# Sum rule for a uniformly charged word line

A word line carries $N$ identical floating gates under one shared control gate, with nitride-filled isolation gaps between neighbouring gates. If the same charge $Q$ is added to every floating gate, every threshold voltage shifts by

$$\Delta V_i=-\frac{Q}{C_{\rm cg}},\qquad i=1,\dots,N, \tag{1}$$

where $C_{\rm cg}$ is the capacitance between one floating gate and the control gate. The mutual capacitances of the floating gates do not enter. They determine how the shift divides into a contribution from the cell's own charge and contributions from its neighbours.

## Model and conventions

All potentials are measured from the grounded body, sources, drains and channels. The control gate is at $V$, and floating gate $i$ has potential $\phi_i$ and charge $Q_i$. The nitride is a linear dielectric without charge of its own. Laterally, the floating gates couple to each other alone, through mutual capacitances $C_{ij}=C_{ji}\ge 0$, which may differ from pair to pair. The charge balance of gate $i$ is

$$Q_i=C_{\rm cg}(\phi_i-V)+B(\phi_i)+\sum_{j\ne i}C_{ij}(\phi_i-\phi_j). \tag{2}$$

Here $B(\phi_i)$ is the part of the floating-gate charge whose field lines end on the cell's own channel and body. It is a nondecreasing function of $\phi_i$ and need not be linear.

The threshold voltage $V_i$ is the control-gate voltage at which $\phi_i$ reaches a fixed value $\phi_{\rm t}$. The charges on all floating gates stay constant while $V$ is swept. A threshold is assumed to exist before the charge is added. Stored electrons make $Q$ negative, so by (1) they raise the threshold.

## First derivation: a compensating gate voltage

**The threshold is unique.** Take two states with the same charges and with control-gate voltages $V$ and $V+\delta$, where $\delta>0$. Let $d_i$ be the resulting change of $\phi_i$, and let $m$ be a cell for which this change is smallest. Subtracting the two balances of cell $m$ gives

$$0=C_{\rm cg}(d_m-\delta)+\big[B(\phi_m+d_m)-B(\phi_m)\big]+\sum_{j\ne m}C_{mj}(d_m-d_j).$$

Suppose $d_m\le 0$. Then the first term is negative. The bracket is not positive because $B$ is nondecreasing, and the sum is not positive because $d_m\le d_j$. The right side would be negative, which is a contradiction. Hence $d_m>0$, and every floating-gate potential rises when $V$ rises. A given set of charges therefore cannot have $\phi_i=\phi_{\rm t}$ at two different control-gate voltages.

**The compensated state.** Start from the state in which cell $i$ is at threshold, so that $V=V_i$ and $\phi_i=\phi_{\rm t}$. Add $Q$ to every floating gate, and change the control-gate voltage to

$$V'=V_i-\frac{Q}{C_{\rm cg}}.$$

Try the old potentials $\phi_1,\dots,\phi_N$ as the solution of the new problem. For each cell $k$ the control-gate term becomes

$$C_{\rm cg}(\phi_k-V')=C_{\rm cg}(\phi_k-V_i)+Q .$$

The terms with $B$ and $C_{kj}$ depend on floating-gate potentials alone, so they keep their values. The right side of (2) thus grows by $Q$ for every $k$, which matches the added charge. All $N$ balances are satisfied.

In this state $\phi_i=\phi_{\rm t}$ still holds. Since the threshold is unique, $V'$ is the new threshold of cell $i$, and

$$\Delta V_i=V'-V_i=-\frac{Q}{C_{\rm cg}} .$$

The cell $i$ was arbitrary, so the result holds for inner cells and for cells at the ends of the line.

## Second derivation: Green's reciprocity theorem

Now let the channel coupling be linear, with $B(\phi)=C_{\rm b}\phi$ and $C_{\rm b}\ge 0$. For two electrostatic states $A$ and $B'$ of the same fixed conductors in linear dielectrics without space charge, Green's reciprocity theorem states

$$\sum_{\rm conductors} q^{A}\phi^{B'}=\sum_{\rm conductors} q^{B'}\phi^{A}. \tag{3}$$

**State $A$: the difference of two threshold states.** Add charges $q_j$, not yet equal, to the floating gates. Subtract the old threshold state of cell $i$ from the new one. By linearity the difference is itself an electrostatic state. Its floating gates carry the charges $q_j$, its control gate is at $\Delta V_i$, and its body is at zero. Floating gate $i$ is also at zero, because it has the potential $\phi_{\rm t}$ in both threshold states.

**State $B'$: a probe charge.** Put a charge $p>0$ on floating gate $i$ and no charge on the other floating gates. Ground the control gate and the body. Call the floating-gate potentials $u_j$. The charge induced on the control gate is

$$q_{\rm cg}^{B'}=\sum_j C_{\rm cg}(0-u_j)=-C_{\rm cg}\sum_j u_j .$$

**The signs of the $u_j$.** Let $u_m$ be the smallest of these potentials. The charge on gate $m$ is

$$(C_{\rm cg}+C_{\rm b})u_m+\sum_{j\ne m}C_{mj}(u_m-u_j)\ge 0 .$$

A negative $u_m$ would make the left side negative, so $u_j\ge0$ for all $j$. They cannot all vanish, since gate $i$ carries $p>0$. Hence $\sum_j u_j>0$.

**Reciprocity.** On the left of (3), the grounded control gate and body of state $B'$ contribute nothing, which leaves $\sum_j q_ju_j$. On the right, the probe charge $p$ multiplies the zero potential of gate $i$ in state $A$, the other floating gates have no charge in state $B'$, and the body is at zero. The control gate alone remains:

$$\sum_j q_ju_j=-C_{\rm cg}\Big(\sum_k u_k\Big)\Delta V_i .$$

Therefore

$$\Delta V_i=-\frac{1}{C_{\rm cg}}\sum_j w_{ij}q_j,\qquad w_{ij}=\frac{u_j}{\sum_k u_k},\qquad \sum_j w_{ij}=1. \tag{4}$$

The weights are nonnegative and depend on the mutual capacitances, but their sum does not. For $q_j=Q$ the sum in (4) equals $Q$, and (1) follows. The shift separates into

$$\Delta V_i=\underbrace{-\,w_{ii}\frac{Q}{C_{\rm cg}}}_{\text{own charge}}\;\underbrace{-\,(1-w_{ii})\frac{Q}{C_{\rm cg}}}_{\text{all neighbours}} .$$

Whatever lateral coupling takes from the first part it adds to the second.

## What each route assumes

Both routes assume one control gate, the same $C_{\rm cg}$ for every cell, the same added charge on every floating gate, and a threshold fixed by the cell's own floating-gate potential. Both take the lateral terms to depend on differences of floating-gate potentials, with constant mutual capacitances.

**The compensating voltage** requires $B$ to be nondecreasing, but not linear. It uses no superposition and no inverse of a capacitance matrix. It gives the total shift and does not divide it among the cells.

**Reciprocity** requires the whole response to be linear, including that of the channel. In return it gives the separate contributions for any set of added charges, equal or not.

## A five-cell model line

Consider five cells in a row with nitride gaps of 20 nm, 16 nm, 20 nm and 24 nm, in order from cell 1. The facing sides of the floating gates measure 40 nm by 20 nm. Each gap is modelled as a parallel-plate capacitor without fringe field, and cells that are not adjacent have no mutual capacitance. The assumed parameters are a relative permittivity of 7 for the nitride, $C_{\rm cg}=$ 8 aF and $C_{\rm b}=$ 6 aF. The first gap then has a mutual capacitance of 2.48 aF.

Each floating gate receives 50 electrons, so $Q=-$50$\,e$, with $e$ the elementary charge. Equation (4) gives the following contributions to the threshold shift, in volts. The last column repeats the calculation for cell 3 with vacuum in the gaps.

| Charge added to | Shift of cell 1, nitride | Shift of cell 3, nitride | Shift of cell 3, vacuum |
|---|---|---|---|
| cell 1 | 0.8677 | 0.0182 | 0.0007 |
| cell 2 | 0.1127 | 0.1207 | 0.0284 |
| cell 3 | 0.0182 | 0.7480 | 0.9488 |
| cell 4 | 0.0025 | 0.1014 | 0.0229 |
| cell 5 | 0.0003 | 0.0130 | 0.0005 |
| all five | 1.0014 | 1.0014 | 1.0014 |

In this model, replacing vacuum by nitride lowers the contribution of cell 3's own charge and raises the combined contribution of its neighbours by the same amount. The end cell and the middle cell divide the shift differently, yet both totals equal $-Q/C_{\rm cg}$.

The contribution of cell 3's own charge falls and that of its neighbours rises as the permittivity of the gap filling increases, while their sum stays level at $-Q/C_{\rm cg}$. The plot shows these contributions from vacuum at the left edge through nitride at 7 and beyond, with the gap widths and facing areas of the model line, $C_{\rm cg}=$ 8 aF, $C_{\rm b}=$ 6 aF and 50 electrons added to each floating gate held fixed.

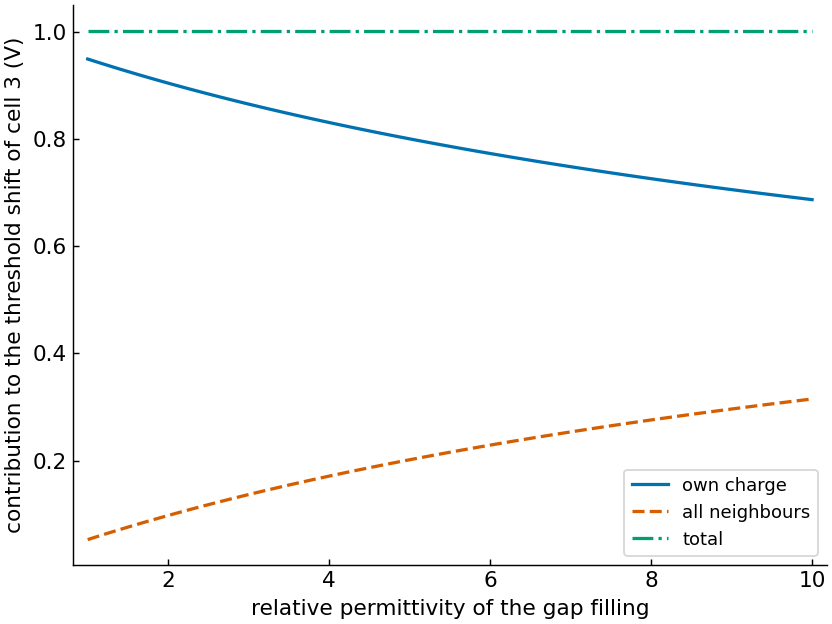

